Admittance of an adsorbed intermediate, and when its loop is inductive

1. The result

A metal dissolves through an adsorbed intermediate that covers a fraction θ of the surface sites. The faradaic current density i and the rate of change of the coverage depend on the electrode potential E and on θ:

i = i(E, θ)
dθ/dt = g(E, θ)

Subscripts E and θ denote partial derivatives taken at a steady state, where g = 0. The steady coverage at potential E is θss(E), and the steady current density is iss(E) = i(E, θss(E)). Define

1/τ = −g_θ, with g_θ < 0
A = i_θ dθss/dE

The faradaic admittance per unit area is then

Y_F(ω) = i_E + i_θ g_E / (jω + 1/τ) = i_E + A / (1 + jωτ)

The sign of A decides the character of the loop that the coverage adds to the impedance:

• A > 0: the loop is inductive.
• A < 0: the loop is capacitive.
• A = 0: there is no such loop.

The polarisation resistance Rp, the zero-frequency limit of the faradaic impedance, is negative when i_E + A < 0.

Conventions. Anodic current is positive. Small signals vary as exp(jωt) with ω > 0 and j² = −1. The impedance is Z = 1/Y. "Inductive" means Im Z > 0 and "capacitive" means Im Z < 0. E is the potential across the interface, without any ohmic drop in the electrolyte. Double-layer charging is left out of i and is added in section 4.

2. First derivation: linearise and solve at one frequency

Apply a small potential signal δE exp(jωt) around the steady state. To first order, the coverage and current respond as δθ exp(jωt) and δi exp(jωt), once the initial transient has died out. It does die out, because at fixed E a small coverage deviation obeys d(δθ)/dt = g_θ δθ with g_θ < 0.

Expanding both functions to first order gives

δi = i_E δE + i_θ δθ
jω δθ = g_E δE + g_θ δθ

With g_θ = −1/τ, the second line gives

δθ = g_E δE / (jω + 1/τ)

Inserting this into the first line and dividing by δE gives

Y_F = i_E + i_θ g_E / (jω + 1/τ)

At ω → 0 the coverage follows its steady-state curve, so δθ/δE becomes dθss/dE. The same limit of the formula for δθ is τ g_E. Hence dθss/dE = τ g_E, and

Y_F = i_E + A / (1 + jωτ)

The sign criterion follows by separating the imaginary part:

Im Y_F = −A ωτ / (1 + ω²τ²)

Since Z_F = 1/Y_F, its imaginary part is −Im Y_F / |Y_F|², which is

Im Z_F = A ωτ / [(i_E + A)² + (i_E ωτ)²]

The denominator is positive wherever Z_F is finite. The sign of Im Z_F is therefore the sign of A at every ω > 0, also when i_E + A is negative.

To see the loop, set Rt = 1/i_E, the charge-transfer resistance at frozen coverage, and Rp = 1/(i_E + A). If both are finite,

Z_F = Rt + (Rp − Rt) / (1 + jωτ Rp/Rt)

This is a semicircle in the complex plane. It runs from Rt at high frequency to Rp at low frequency and has diameter |Rp − Rt|.

3. Second derivation: step the potential and follow the current

This route starts in the time domain and does not use g_E until its last line. Let the electrode rest at E. At t = 0 the potential jumps by a small amount ε and stays there. Let S(t) be the change in current density divided by ε, in the limit ε → 0.

Just after the jump. The rate g is finite, so the coverage has had no time to change. The current has changed through E alone:

S(0+) = i_E

Long after the jump. The electrode has reached the steady state at E + ε. By the chain rule,

S(∞) = diss/dE = i_E + i_θ dθss/dE = i_E + A

In between. Let u = θ − θss(E + ε) be the distance of the coverage from its new steady value. To first order, du/dt = g_θ u = −u/τ. The starting value is u(0) = θss(E) − θss(E + ε) = −ε dθss/dE. Therefore

u(t) = −ε (dθss/dE) exp(−t/τ)

The current differs from its final value by i_θ u, so

S(t) = i_E + A [1 − exp(−t/τ)]

From steps to sine waves. A small signal ε(t) is a sum of small steps, and to first order their responses add:

δi(t) = ∫ S(t − t′) (dε/dt′) dt′, with t′ from −∞ to t

Take ε(t) proportional to exp[(jω + η)t], a sine wave switched on slowly from the distant past, and let η → 0+ at the end. The constant part S(∞) contributes S(∞) to the admittance. The rest decays in time and contributes an ordinary Fourier integral:

Y_F = S(∞) + jω ∫ [S(t) − S(∞)] exp(−jωt) dt, with t from 0 to ∞

Here S(t) − S(∞) = −A exp(−t/τ), and the integral of exp(−t/τ − jωt) is τ/(1 + jωτ). Thus

Y_F = i_E + A − A jωτ/(1 + jωτ) = i_E + A/(1 + jωτ)

Differentiating g(E, θss(E)) = 0 along the steady-state curve gives g_E + g_θ dθss/dE = 0, so A/τ = i_θ g_E. This restores the first form of the result.

The criterion can now be read from the transient. After a positive step the current first jumps by ε i_E. If A > 0 it then rises further, by εA. This lagging extra current is that of a resistance 1/A in series with an inductance τ/A, connected in parallel with Rt. If A < 0 the current falls back after the jump, and the imaginary part of Y_F is positive, which is capacitive. The final change of current is ε(i_E + A). If this has the opposite sign to ε, the steady current falls as the potential rises, and Rp is negative.

Since A = diss/dE − i_E, the sign of the loop follows from two slopes: that of the steady-state curve and that of the current at frozen coverage.

4. Adding the double layer

Let a constant capacitance C per unit area, independent of θ, lie in parallel with the faradaic path. While the coverage is frozen, C and Rt (with Rt > 0) form a capacitive semicircle. The total admittance is Y = jωC + Y_F, with

Im Y = ω [C − Aτ/(1 + ω²τ²)]

For A < 0 this is positive at every ω > 0, so the impedance stays capacitive. For A > 0 the total impedance becomes inductive when Aτ > C, at frequencies below

ωc = (1/τ) √(Aτ/C − 1)

If 0 < Aτ ≤ C, the faradaic impedance is inductive but the total impedance is not.

5. What each route assumes

Both routes assume that

• one coverage, uniform over the surface, describes its state;
• i and g are smooth functions of E and θ, with no other slow variable such as a concentration near the surface;
• the signal is small enough for first-order expansions;
• g_θ < 0, so the steady state is stable at fixed E.

The first route also assumes that the response has become periodic at the driving frequency. It needs the four derivatives i_E, i_θ, g_E and g_θ.

The second route also assumes that θ is continuous across the step and that small responses add. It needs i_E, the slope of the steady-state current curve, and τ.

Neither route assumes Rp > 0. With E held fixed across the interface, a state with negative Rp is stable against small coverage changes as long as g_θ < 0.

6. Worked model: a cobalt wiring film in acid sulfate

Assume that the film dissolves in two irreversible steps, that sulfate does not adsorb, and that each dissolved atom exposes a new site:

Co + H₂O → CoOH(ads) + H⁺ + e⁻, rate constant k1
CoOH(ads) → CoOH⁺ + e⁻, rate constant k2

With N sites per area and elementary charge e,

i = eN [k1(1 − θ) + k2 θ]
g = k1(1 − θ) − k2 θ

Let k1 and k2 grow as exp(b1 E) and exp(b2 E), where b1 = α1 e/(kB T) and b2 = α2 e/(kB T). Setting g = 0 and differentiating gives

θss = k1/(k1 + k2), τ = 1/(k1 + k2)
i_E = eN (b1 + b2) k1 k2/(k1 + k2)
A = eN (k2 − k1)(b1 − b2) k1 k2/(k1 + k2)²

For b1 > b2 the loop is inductive when k2 > k1, that is, below half coverage. Above half coverage it is capacitive. The sum

i_E + A = 2eN k1 k2 (b1 k2 + b2 k1)/(k1 + k2)²

is positive for positive b1 and b2, so this mechanism has no negative Rp.

Take T = 298 K and these assumed parameters: N = 10¹⁵ cm⁻², α1 = 0.7, α2 = 0.3, C = 2 × 10⁻⁵ F/cm², and, at a reference potential, k1 = 0.5 s⁻¹ and k2 = 2 s⁻¹. The model gives:

At the reference potential
  θss = 0.200, τ = 0.400 s
  Rt = 401 Ω cm², Rp = 323 Ω cm²
  A > 0: inductive

At 0.15 V above it
  θss = 0.721, τ = 0.0242 s
  Rt = 19.3 Ω cm², Rp = 23.4 Ω cm²
  A < 0: capacitive

The change of sign lies where k1 = k2, at 0.0890 V above the reference potential. At the reference potential Aτ = 2.40 × 10⁻⁴ F/cm², which exceeds C. The total impedance is therefore inductive below ωc/(2π) = 1.32 Hz.

The electrode potential E, measured from the reference potential, is varied in the plot of A/i_E for the first model, with T = 298 K, α1 = 0.7, α2 = 0.3 and the reference values k1 = 0.5 s⁻¹ and k2 = 2 s⁻¹ held fixed. The ratio falls as the potential rises and passes through zero at 0.0890 V, so the faradaic loop is inductive to the left of this point and capacitive to the right.

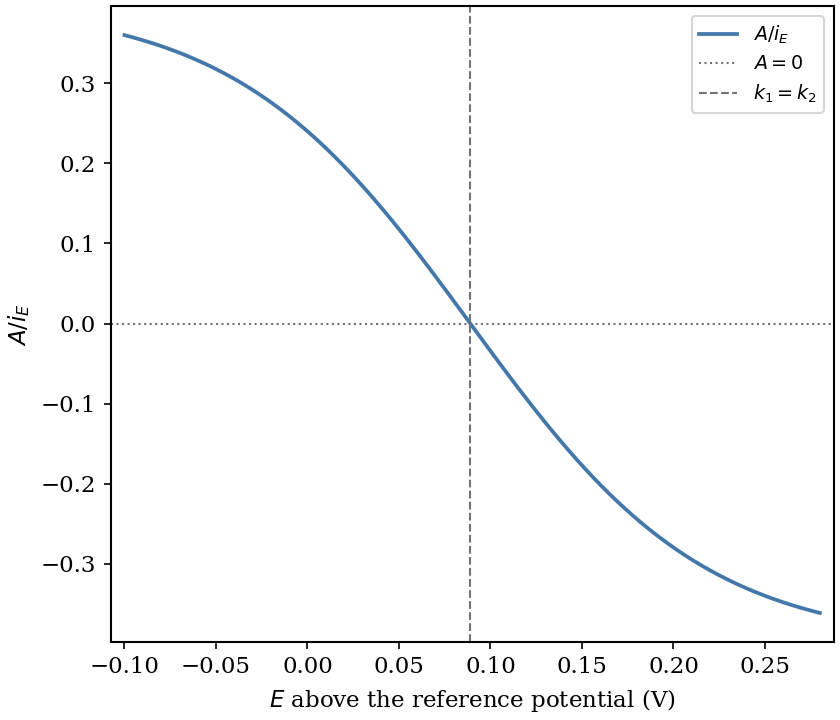

A blocking adsorbate can make Rp negative. In a second model, free sites dissolve directly with two electrons at rate constant k, while CoOH(ads) forms and is removed reversibly with rate constants ka and kd and does not dissolve:

g = ka(1 − θ) − kd θ
i = eN [2k(1 − θ) + g]

Assume k ∝ exp[αeE/(kB T)] with 0 < α < 1, and ka/kd ∝ exp[eE/(kB T)]. Then θss rises with E, while i_θ = −eN(2k + ka + kd) is negative. So A < 0 and the loop is capacitive. At steady state g = 0, and differentiating iss = 2eNk(1 − θss) gives

1/Rp = iss (α − θss) e/(kB T)

Rp is negative once θss exceeds α: the loss of free sites then outweighs the faster dissolution on those that remain.